# Series-resistance law for downstream resist stripping

## 1. Task and conventions

A flat organic film is stripped by neutral radicals that diffuse to it through a stagnant gas layer. Wanted: the recession speed $R$ of the film surface.

- $z$: distance from the film surface into the gas. Film at $z=0$, outer edge of the layer at $z=d$.
- $u$: velocity component of a radical **toward** the film. A radical with $u>0$ moves to smaller $z$.
- $J$: net radical flux toward the film, per area and time, counted positive.
- $n(z)$: radical number density, with $n(d)=n_0$ and $n(0)=n_s$.
- $M$, $T$: radical mass and gas temperature. Abbreviation: $s=\sqrt{k_BT/M}$.
- $v$: mean speed of the radicals, all three velocity components included.
- $g$: probability that a radical striking the film is lost there, $0<g\le 1$.
- $m$: mean number of radicals lost at the film per carbon atom removed.
- $n_C$: carbon atoms per volume of film.

The result to be derived is

$$R=\frac{n_0}{m\,n_C}\;\frac{1}{\dfrac{d}{D}+\dfrac{4(1-g/2)}{g\,v}} .$$

## 2. Premises

1. **One dimension, steady state.** All quantities depend on $z$ alone. $n_0$ and $d$ stay constant, and the layer moves along with the film surface.
2. **Stagnant, isothermal layer.** There is no bulk flow normal to the film. $T$ is uniform.
3. **Dilute radicals.** They collide with the background gas, and these collisions relax their velocities toward a Maxwell distribution at rest, with one relaxation time $\tau$.
4. **No gas-phase source or loss** of radicals inside the layer.
5. **Thick layer.** $d$ is large compared with the relaxation length $\ell=s\tau$. The velocity distribution of the layer interior is continued up to $z=0$.
6. **First-order surface loss.** $g$ depends neither on the radical density nor on the speed or angle of impact. Radicals that are not lost return to the gas.
7. **Uniform film.** $n_C$ and $m$ are constant. Carbon leaves through the radical reaction alone.

Premise 6 fixes the number of returning radicals. Their speeds are not prescribed one by one, so the boundary condition is a balance of fluxes.

On $m$: if a fraction $\beta$ of the lost radicals goes into carbon removal, with $m_0$ radicals used per carbon, and the rest recombines on the film, the carbon flux is $\beta J/m_0$. Hence $m=m_0/\beta$. Recombination on the film is thus contained in the pair $(g,m)$.

## 3. Transport through the layer

Let $f(z,u)\,du$ be the density of radicals with normal velocity between $u$ and $u+du$, summed over the tangential components. The equilibrium shape is

$$\phi(u)=\frac{1}{s\sqrt{2\pi}}\,e^{-u^2/(2s^2)},\qquad \int_{-\infty}^{\infty}\phi\,du=1,\qquad \int_{-\infty}^{\infty}u^2\phi\,du=s^2 .$$

**Kinetic equation.** Since $dz/dt=-u$, the steady balance of streaming and relaxation reads

$$-u\,\frac{\partial f}{\partial z}=-\frac{f-n\phi}{\tau}
\quad\Longrightarrow\quad
u\,\frac{\partial f}{\partial z}=\frac{f-n\phi}{\tau}.$$

**Flux is constant.** Integrate over all $u$. The right side vanishes because $\int f\,du=n=\int n\phi\,du$. The left side is $dJ/dz$, with $J=\int u f\,du$. So $dJ/dz=0$, as premise 4 demands.

**Solution in the interior.** Take a linear density, $n'=dn/dz=$ const, and try

$$f(z,u)=\phi(u)\,\bigl[n(z)+\tau u\,n'\bigr].$$

Check:

- Left side: $u\,\partial f/\partial z=u\phi n'$, because $n''=0$.
- Right side: $(f-n\phi)/\tau=u\phi n'$.
- Density: $\int f\,du=n$, because $u\phi$ is odd.

The trial function therefore solves the kinetic equation.

**Fick's law.** The part $n\phi$ is even in $u$ and gives no net flux. The other part gives

$$J=\tau n'\int_{-\infty}^{\infty}u^2\phi\,du=\tau s^2\,n' .$$

With $D=\tau s^2$ this is $J=D\,dn/dz$. The sign is positive because $J$ points toward decreasing $z$.

**Layer resistance.** The density is linear between $n_s$ and $n_0$, so

$$\boxed{J=\frac{D}{d}\,(n_0-n_s)}\tag{A}$$

One equation, two unknowns: $J$ and $n_s$. The surface supplies the second equation.

## 4. Flux that strikes the film

**Mean speed.** From the three-dimensional Maxwell distribution,

$$v=\int_0^\infty c\;\frac{4\pi c^2}{(2\pi s^2)^{3/2}}\,e^{-c^2/(2s^2)}\,dc .$$

With $\int_0^\infty c^3e^{-c^2/(2s^2)}dc=2s^4$ this becomes

$$v=\frac{8\pi s^4}{(2\pi)^{3/2}s^3}=s\sqrt{\frac{8}{\pi}}=\sqrt{\frac{8k_BT}{\pi M}} .$$

**Even part of $f$.** Its contribution to the flux onto the film is

$$n_s\int_0^\infty u\,\phi\,du=\frac{n_s\,s}{\sqrt{2\pi}}=\frac{n_s v}{4}.$$

The last step uses $\tfrac14\sqrt{8/\pi}=1/\sqrt{2\pi}$.

**Odd part of $f$.** Call it $h(u)=\tau u\phi n'$. The product $u\,h(u)$ is even, so the half-range $u>0$ carries half of the full integral:

$$\int_0^\infty u\,h\,du=\frac12\int_{-\infty}^{\infty}u\,h\,du=\frac{J}{2}.$$

**One-way fluxes at the film.** Adding the two parts gives the flux $\Gamma_{\rm in}$ onto the film. For the flux $\Gamma_{\rm out}$ away from it, the odd part changes sign:

$$\Gamma_{\rm in}=\frac{n_sv}{4}+\frac J2,\qquad
\Gamma_{\rm out}=\frac{n_sv}{4}-\frac J2 .$$

Check: $\Gamma_{\rm in}-\Gamma_{\rm out}=J$.

## 5. Surface resistance

A fraction $g$ of the striking radicals is lost. In steady state this loss equals the net flux:

$$J=g\,\Gamma_{\rm in}=g\left(\frac{n_sv}{4}+\frac J2\right).$$

Collect the terms in $J$:

$$J\left(1-\frac g2\right)=\frac{g\,v}{4}\,n_s
\quad\Longrightarrow\quad
\boxed{n_s=J\;\frac{4(1-g/2)}{g\,v}}\tag{B}$$

**Meaning of $1-g/2$.** Insert (B) into $\Gamma_{\rm in}=J/g$:

$$\Gamma_{\rm in}=\frac{n_sv}{4}\,\frac{1}{1-g/2}.$$

The film is struck more often than a gas at rest with density $n_s$ would strike it, because the distribution drifts toward the film. The drift part relative to the even part is

$$\frac{J/2}{n_sv/4}=\frac{g}{2-g},$$

which tends to zero with $g$.

## 6. Series connection

Write (A) as $n_0-n_s=J\,d/D$ and add (B). The unknown $n_s$ drops out:

$$n_0=J\,(r_D+r_S),\qquad r_D=\frac dD,\qquad r_S=\frac{4(1-g/2)}{g\,v}.$$

This has the form of Ohm's law: $n_0$ acts as the voltage and $J$ as the current. The same $J$ passes through both resistances, so they add. Each has the unit of an inverse speed.

## 7. From radical flux to recession speed

Consider film area $A$ during time $dt$.

- Film volume removed: $A R\,dt$.
- Carbon atoms removed: $n_C A R\,dt$.
- Radicals lost at the film: $J A\,dt$.

By the definition of $m$, $JA\,dt=m\,n_C A R\,dt$, hence $R=J/(m\,n_C)$. With $J$ from Section 6,

$$\boxed{R=\frac{n_0}{m\,n_C}\;\frac{1}{\dfrac{d}{D}+\dfrac{4(1-g/2)}{g\,v}}}\tag{C}$$

Units: $n_0/n_C$ and $m$ are pure numbers, and the denominator is an inverse speed. $R$ is a speed.

## 8. Consequences

**Two limiting rates.** Dropping one resistance at a time gives

$$R_D=\frac{n_0D}{m\,n_C\,d},\qquad
R_S=\frac{n_0\,g\,v}{4\,m\,n_C\,(1-g/2)},\qquad
\frac1R=\frac1{R_D}+\frac1{R_S}.$$

Both resistances are positive, so $R$ lies below $R_D$ and below $R_S$. If $r_D\gg r_S$, then $R$ approaches $R_D$ and $g$ drops out. If $r_S\gg r_D$, then $R$ approaches $R_S$ and the layer thickness drops out.

**Density profile.** Define the length $L=D\,r_S$. Then (A) and (B) give

$$n(z)=n_0\,\frac{z+L}{d+L},\qquad \frac{n_s}{n_0}=\frac{L}{d+L}=\frac{r_S}{r_D+r_S}.$$

The straight line, prolonged into the film, reaches zero at depth $L$. The two resistances are equal at $d=L$.

**Sensitivity to the layer.** At fixed other quantities,

$$S_d=-\frac{\partial\ln R}{\partial\ln d}=\frac{r_D}{r_D+r_S}.$$

To first order, a small relative change $\delta$ of $d$, uniform over the film, gives $R$ the relative change $-S_d\,\delta$.

**Sensitivity to the surface reaction.** Write $r_S=4/(gv)-2/v$. The second term does not contain $g$, so

$$S_g=\frac{\partial\ln R}{\partial\ln g}=\frac{4/(g\,v)}{r_D+r_S}.$$

**Apparent activation energy.** Let $g=g_*e^{-E/(k_BT_f)}$ with film temperature $T_f$, and vary $T_f$ in $g$ while all gas quantities, $m$ and $n_C$ are held fixed. By the chain rule,

$$E_{\rm app}=-\frac{\partial\ln R}{\partial(1/k_BT_f)}=E\,S_g .$$

As $r_D$ grows at fixed $g$ and $v$, $S_g$ falls toward zero. A transport-limited strip then shows an apparent activation energy that is a small fraction of $E$.

**Finding $g$ from two rates.** Let $R_a$ and $R_b$ be the rates at layer thicknesses $d_a\ne d_b$, all else equal. From (C), $R\,(d+L)$ has the same value in both cases:

$$R_a(d_a+L)=R_b(d_b+L)\quad\Longrightarrow\quad L=\frac{R_bd_b-R_ad_a}{R_a-R_b}.$$

Solving $L=4D(1-g/2)/(g\,v)$ for $g$ gives

$$g=\frac{4D}{v\,L+2D}.$$

The factors $n_0$, $m$ and $n_C$ cancel in $L$. With $D$ and $v$ known, $g$ follows without them.

**Effect of leaving out $g/2$.** Replacing $r_S$ by $4/(gv)$ raises the total resistance by $2/v$. The rate $R_{\rm n}$ so obtained is too low:

$$\frac{R}{R_{\rm n}}=1+\frac{2}{v\,(r_D+r_S)} .$$

## 9. Numerical illustration

**System.** A model resist film of novolak type is stripped by oxygen atoms in a downstream asher. Film and layer are at 250 °C, and the total pressure is 1 Torr. The atomic mass is $M=$ 15.999 amu. The film thickness is $H=$ 1000 nm.

**Assumed parameters of the model:**

| Quantity | Assumed value |
|---|---|
| O-atom fraction $x$ of the gas outside the layer | 0.05 |
| diffusivity $D$ | 600 cm$^2$/s |
| layer thickness $d$ | 5 mm |
| loss probability $g$ | 0.02 |
| radicals per carbon $m$ | 3 |
| carbon density $n_C$ | 5 × 10²² cm$^{-3}$ |

The numbers below belong to this model.

**Step 1: gas quantities.** The ideal-gas law gives $n_0=xp/(k_BT)=$ 9.23 × 10¹⁴ cm$^{-3}$. The mean speed is $v=$ 832 m/s.

**Step 2: resistances.**

- Layer: $r_D=d/D=$ 0.0833 s/m.
- Surface: $r_S=4(1-g/2)/(gv)=$ 0.238 s/m.

The surface resistance is the larger one.

**Step 3: flux and rate.**

$J=n_0/(r_D+r_S)=$ 2.87 × 10¹⁷ cm$^{-2}$ s$^{-1}$.

$R=J/(m\,n_C)=$ **19.1 nm/s**.

At this constant rate the film clears in $H/R=$ 52.2 s.

The full rate $R$ is compared with its two limits $R_S$ and $R_D$ as the loss probability $g$ varies, with $d=$ 5 mm, $D=$ 600 cm$^2$/s and all other inputs held at the values above. At small $g$ the rate follows $R_S$, and at large $g$ it levels off toward $R_D$. The limits cross at $g=$ 0.0561, where the two resistances are equal and $R$ is half of either limit.

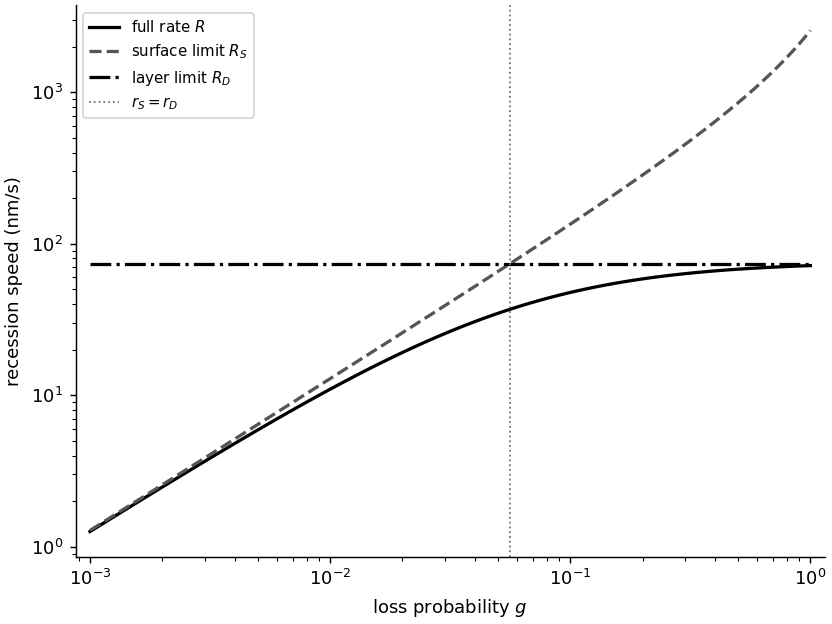

**Step 4: reading the result.**

- Density at the film: $n_s/n_0=$ 0.741.
- Sensitivities: $S_g=$ 0.748 and $S_d=$ 0.259. A small relative change of $g$ moves the rate more than an equal relative change of $d$.
- Leaving out $g/2$ would give a rate too low by the factor $R/R_{\rm n}=$ 1.007.

**Step 5: premises on length and time.**

- The relaxation length is $\ell=s\tau=D/s=$ 0.115 mm, less than a tenth of $d$.
- The diffusion time scale is $d^2/D=$ 4.17 × 10⁻⁴ s, less than a thousandth of the clearing time. This supports the steady-state treatment for the model film.